DEPLETION TIME AND KINK FOR A TWO-PHASE TRANSPORT SOURCE
Limits and scaling, with a TaS₂ + TaS₃ source

1. Premises and conventions

- Source: n₁ mol AB_a (phase 1) and n₂ mol AB_b (phase 2), both line phases. Labels are chosen so that b > a. Write d = b − a.
- J_A and J_B are the molar rates at which elements A and B leave the source for the sink. Loss counts as positive. J_A > 0 unless a limit says otherwise; J_B may have either sign.
- t = 0 is the moment when the fluxes have become steady. The amounts n₁ and n₂ refer to that moment.
- The gas holds a constant stock of A and B while both phases last.
- In the setting A = Ta, B = S, a = 2, b = 3, d = 1. Iodine is the carrier; neither the solids nor the sink takes it up.

Why the fluxes are constant: three components (Ta, S, I) in three phases (two solids, gas) leave F = 3 − 3 + 2 = 2 degrees of freedom. Fixed temperature and total pressure use up both, so the equilibrium gas over the source has a fixed composition. Take the sink conditions and the transport path as fixed too. A steady transport law that depends on these quantities then gives constant J_A and J_B.

2. Element balance

A: dn₁/dt + dn₂/dt = −J_A
B: a dn₁/dt + b dn₂/dt = −J_B

Multiply the first line by b and subtract the second; then do the same with a:

dn₁/dt = −(bJ_A − J_B)/d
dn₂/dt = −(J_B − aJ_A)/d

Both rates are constant. Hence

t₁ = d n₁/(bJ_A − J_B), if J_B < bJ_A
t₂ = d n₂/(J_B − aJ_A), if J_B > aJ_A

The first can also be written t₁ = n₁(a − b)/(J_B − bJ_A). A phase whose denominator is negative grows; one whose denominator is zero keeps its amount. The two-phase period ends at t*, the smaller of the times that exist. The later time is then void, because the fluxes that entered it no longer apply.

3. Dimensional analysis

Five quantities (t, n₁, n₂, J_A, J_B) contain two dimensions, amount and time. Three groups remain. With N = n₁ + n₂:

τ = J_A t/N, x = n₂/N, r = J_B/J_A

The pure numbers a and b enter as well. The balance removes them through one combination:

ρ = (r − a)/(b − a)

dn₁/dt = −(1 − ρ)J_A, dn₂/dt = −ρJ_A

τ₁ = (1 − x)/(1 − ρ) for ρ < 1
τ₂ = x/ρ for ρ > 0

So τ* depends on x and ρ alone. Here x places the source between the two phases, and ρ places the flux on the same scale.

Meaning of ρ:
- ρ < 0: phase 1 is consumed, phase 2 grows.
- ρ = 0: the flux has the composition of phase 1; phase 2 keeps its amount.
- 0 < ρ < 1: both phases shrink.
- ρ = 1: the flux has the composition of phase 2; phase 1 keeps its amount.
- ρ > 1: phase 2 is consumed, phase 1 grows.

Scaling of the apparatus: let both fluxes carry a common factor λ. Then t* ∝ 1/λ, while τ* and the identity of the lost phase do not change. For steady one-dimensional diffusion with fixed end concentrations and diffusivities, λ = (cross-section)/(length), so t* ∝ length/(cross-section). Multiplying n₁ and n₂ by a common factor multiplies t* by that factor.

4. The main crossover

For 0 < ρ < 1, τ₂ < τ₁ means x(1 − ρ) < ρ(1 − x), that is x < ρ. For ρ ≥ 1 phase 2 alone can vanish; for ρ ≤ 0 phase 1 alone can. With both phases present at the start, 0 < x < 1, one rule covers all cases:

ρ < x: phase 1 vanishes first, τ* = (1 − x)/(1 − ρ)
ρ > x: phase 2 vanishes first, τ* = x/ρ
ρ = x: both vanish together, τ* = 1

In terms of composition, the crossover is r = r̄, where r̄ = (a n₁ + b n₂)/N is the mean B/A ratio of the source.

The solids hold N(1 − τ) mol of A at time τ. This cannot be negative, so τ* ≤ 1. The amount of the surviving phase at t* is N(1 − τ*).

Near the crossover put ρ = x + ε:

ε > 0: τ* = 1 − ε/x + …
ε < 0: τ* = 1 − |ε|/(1 − x) + …

The maximum is a cusp. Its two slopes have equal size at x = 1/2.

5. Small and large values of each parameter

(a) Flux J_B at fixed J_A

Small |J_B|: t* = (d n₁/(bJ_A)) [1 + J_B/(bJ_A) + …]
Large J_B > 0: t* = (d n₂/J_B) [1 + aJ_A/J_B + …]
Large |J_B| with J_B < 0 (B is fed to the source): t* = (d n₁/|J_B|) [1 − bJ_A/|J_B| + …]

Since b > a ≥ 0 and n₂ > 0, the mean ratio r̄ is positive, so small |J_B| lies below the crossover. The time rises with J_B up to J_B = r̄J_A, where it equals N/J_A, and falls beyond. The leading terms of the first two lines intersect at r = b n₂/n₁. This is a different point from r̄ unless b n₂² = a n₁², so the crossover has to be taken from the full branches.

(b) Flux J_A at fixed J_B > 0

Small J_A: t* = (d n₂/J_B) [1 + aJ_A/J_B + …]
Large J_A: t* = (d n₁/(bJ_A)) [1 + J_B/(bJ_A) + …]

For J_A → 0 the source loses B alone and phase 2 turns into phase 1. For a > 0, a little loss of A lengthens the two-phase period, because the A that leaves no longer binds B in phase 1. The maximum is at J_A = J_B/r̄, with t* = N r̄/J_B.

(c) Amount n₁ at fixed n₂ and fluxes, 0 < ρ < 1

n₁ < n₂(1 − ρ)/ρ: t* = n₁/((1 − ρ)J_A)
n₁ > n₂(1 − ρ)/ρ: t* = n₂/(ρJ_A)

Each branch is a single power, so neither has a correction term. Extra phase 1 beyond the crossover does not delay the end of coexistence. For ρ ≥ 1 the time does not depend on n₁; for ρ ≤ 0 it does not depend on n₂.

(d) Composition gap d at fixed a, r, x, N and J_A

If r > a, the crossover is at d = (r − a)/x:
below it: τ* = x d/(r − a), with no correction
far above it: τ* = (1 − x) [1 + (r − a)/d + …]

If r < a, phase 1 vanishes first at every d:
small d: τ* = (1 − x)(d/(a − r)) [1 − d/(a − r) + …]
large d: τ* = (1 − x) [1 − (a − r)/d + …]
The leading terms meet at d = a − r, where the full result is (1 − x)/2.

If r = a, τ* = 1 − x at every d.

6. From the charge to n₁ and n₂

Let the charge contain N₁ and N₂ mol of the two solids and q mol of added element B. Filling the gas takes up g_A and g_B mol. Assume no loss to the sink during filling and survival of both solids. Conservation of A and B gives

n₁ = N₁ − (q + b g_A − g_B)/d
n₂ = N₂ + (q + a g_A − g_B)/d

Added B that does not stay in the gas turns phase 1 into phase 2. For phase 1 as the lost phase, using N₁ in place of n₁ changes the predicted time by

δt₁ = (q + b g_A − g_B)/(bJ_A − J_B)

The relative change is (q + b g_A − g_B)/(d n₁). It vanishes as the added B and the gas stock become small beside d n₁.

7. What bends at t*

Suppose one phase vanishes and AB_s survives: s = b after loss of phase 1, s = a after loss of phase 2. Let J_A′ and J_B′ be the new steady fluxes. With one line phase and a constant gas stock,

J_B′ = sJ_A′

Before t*, J_B − sJ_A was not zero, since it equals d times the rate of change of the lost phase, up to sign. At least one of the two fluxes must therefore change. The transported amount of at least one element has a kink.

For the transported mass, let M_A and M_B be the molar masses. The slopes are

before: (M_A + rM_B)J_A
after: (M_A + sM_B)J_A′

The mass curve has a kink unless

J_A′/J_A = (M_A + rM_B)/(M_A + sM_B)

At this ratio the changes in A and B cancel in the total mass, although both element curves bend. With μ = M_B/M_A and r > 0, s > 0 the cancelling ratio has the limits

μ → 0: 1 − (s − r)μ + …
μ → ∞: (r/s) [1 + (1/r − 1/s)/μ + …]

If both phases vanish together, the source is empty and the steady supply ends.

8. Rounding by the gas stock

After t*, let n be the amount of AB_s. The gas stock may now change:

d(n + g_A)/dt = −J_A(t)
d(s n + g_B)/dt = −J_B(t)

Eliminate n, and write y = J_B(t) − sJ_A(t):

d(g_B − s g_A)/dt = −y

Let G be the value of g_B − s g_A minus its final steady value. Assume a linear response y = G/θ with θ > 0. Then

G = G₀ exp(−(t − t*)/θ), y = y₀ exp(−(t − t*)/θ)

Continuity of y at t* gives y₀ = J_B − sJ_A with the old fluxes, hence θ = G₀/y₀. The lost phase i obeyed |y₀| = d nᵢ/t*. Therefore

θ/t* = |G₀|/(d nᵢ)

The sharpness of the kink is a ratio of two stocks. For |G₀| ≪ d nᵢ the flux ratio switches in a time short beside t*. The two times are equal at |G₀| = d nᵢ. The integral of y after t* is y₀θ = G₀, the stock that the gas has to give up, or take up if G₀ < 0.

9. Numbers for TaS₂ + TaS₃ with sulfur and iodine

This is a model system in which the two line phases are taken to coexist. Given: n₁ = 0.002 mol TaS₂ and n₂ = 0.003 mol TaS₃. Assumed: J_Ta = 5 × 10⁻⁹ mol/s and J_S = 1.15 × 10⁻⁸ mol/s. All times below are the model's.

Groups:
r = 2.30, ρ = r − 2 = 0.300, x = 0.600, r̄ = 2.60

Since ρ < x, TaS₂ vanishes first:

t₁ = n₁/(3J_Ta − J_S) = 5.71 × 10⁵ s
t₂ = n₂/(J_S − 2J_Ta) = 2.00 × 10⁶ s (void, since t₁ is smaller)
τ* = 0.571
TaS₃ left at t*: 0.00214 mol

Crossovers, each with the other parameters held:
- J_S = r̄J_Ta = 1.30 × 10⁻⁸ mol/s, where t* reaches 1.00 × 10⁶ s.
- J_Ta = J_S/r̄ = 4.42 × 10⁻⁹ mol/s, where t* reaches 1.13 × 10⁶ s.
- n₁ = n₂(1 − ρ)/ρ = 0.00700 mol.
- d = (r − a)/x = 0.500. The actual d = 1 lies above it, on the TaS₂ branch.

The leading terms of 5(a) intersect at r = 4.50, against the true crossover at 2.60.

Test of the expansions at the working point:
- Large d, two terms: τ* = 0.520; full result 0.571.
- Small J_S, two terms: t* = 2.36 × 10⁵ s; full result 5.71 × 10⁵ s. The expansion parameter is r/3 = 0.767, so higher terms matter here.

Sensitivity: at fixed J_Ta, δt₁/t₁ = δJ_S/(3J_Ta − J_S) to first order. A small relative error in J_S is multiplied by 3.29.

Sweep of the flux ratio at the same J_Ta, n₁ and n₂:

r = 1.0: TaS₂ lost first, t* = 2.00 × 10⁵ s, fraction of source Ta left 0.800
r = 2.0: TaS₂ lost first, t* = 4.00 × 10⁵ s, fraction left 0.600
r = 2.6: both lost together, t* = 1.00 × 10⁶ s, fraction left 0
r = 2.8: TaS₃ lost first, t* = 7.50 × 10⁵ s, fraction left 0.250
r = 5.0: TaS₃ lost first, t* = 2.00 × 10⁵ s, fraction left 0.800

The first and last rows lie outside 2 ≤ r ≤ 3. In the first, TaS₃ grows while TaS₂ is consumed; in the last, the reverse holds.

The two depletion times cross at r = r̄, where both equal N/J_Ta = 1.00 × 10⁶ s; t₁ rises with r and t₂ falls. They are plotted against the flux ratio at fixed J_Ta = 5 × 10⁻⁹ mol/s, n₁ = 0.002 mol and n₂ = 0.003 mol. The lower curve at each r is t*, so the two-phase period is longest at the crossing.

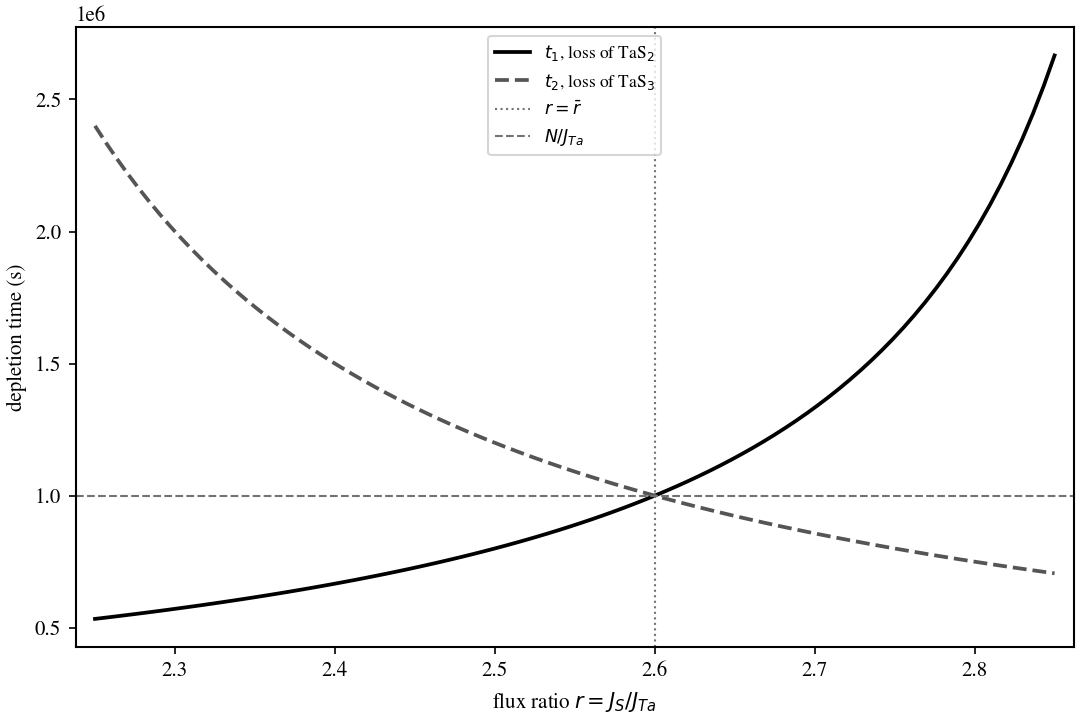

Charge: let q = 10⁻⁴ mol of sulfur be added, and assume gas stocks g_Ta = 10⁻⁵ mol and g_S = 5 × 10⁻⁵ mol. The amounts n₁ and n₂ above then require

N₁ = 0.00208 mol TaS₂, N₂ = 0.00293 mol TaS₃

Using N₁ in place of n₁ would put the kink 2.29 × 10⁴ s too late, a relative error of 0.0400.

Kink: TaS₃ survives, so s = 3. Assume J_Ta′ = 4 × 10⁻⁹ mol/s; then J_S′ = 3J_Ta′ = 1.20 × 10⁻⁸ mol/s. With atomic masses 180.95 amu for Ta and 32.06 amu for S, the slopes of transported mass are

before: 1.27 × 10⁻⁶ g/s
after: 1.11 × 10⁻⁶ g/s

The mass curve bends downward. The tantalum flux falls while the sulfur flux rises. The kink in total mass would disappear at J_Ta′ = 4.60 × 10⁻⁹ mol/s.

If J_Ta′ stays constant, the remaining TaS₃ lasts a further 5.36 × 10⁵ s.

Rounding: here y₀ < 0, so G₀ < 0. Assume |G₀| = 2 × 10⁻⁵ mol. Then

θ = |G₀|/(3J_Ta − J_S) = 5710 s
θ/t* = 0.0100

10. Summary of scaling

- Coexistence ends at τ* = (1 − x)/(1 − ρ) for ρ ≤ x and at τ* = x/ρ for ρ ≥ x.
- The longest two-phase period at given N and J_A is N/J_A, reached when the flux has the mean composition of the source.
- At t* the ratio J_B/J_A moves to the composition of the surviving phase. A kink in total mass follows unless the two element contributions cancel.
- The gas stock rounds the change over a fraction |G₀|/(d nᵢ) of t*.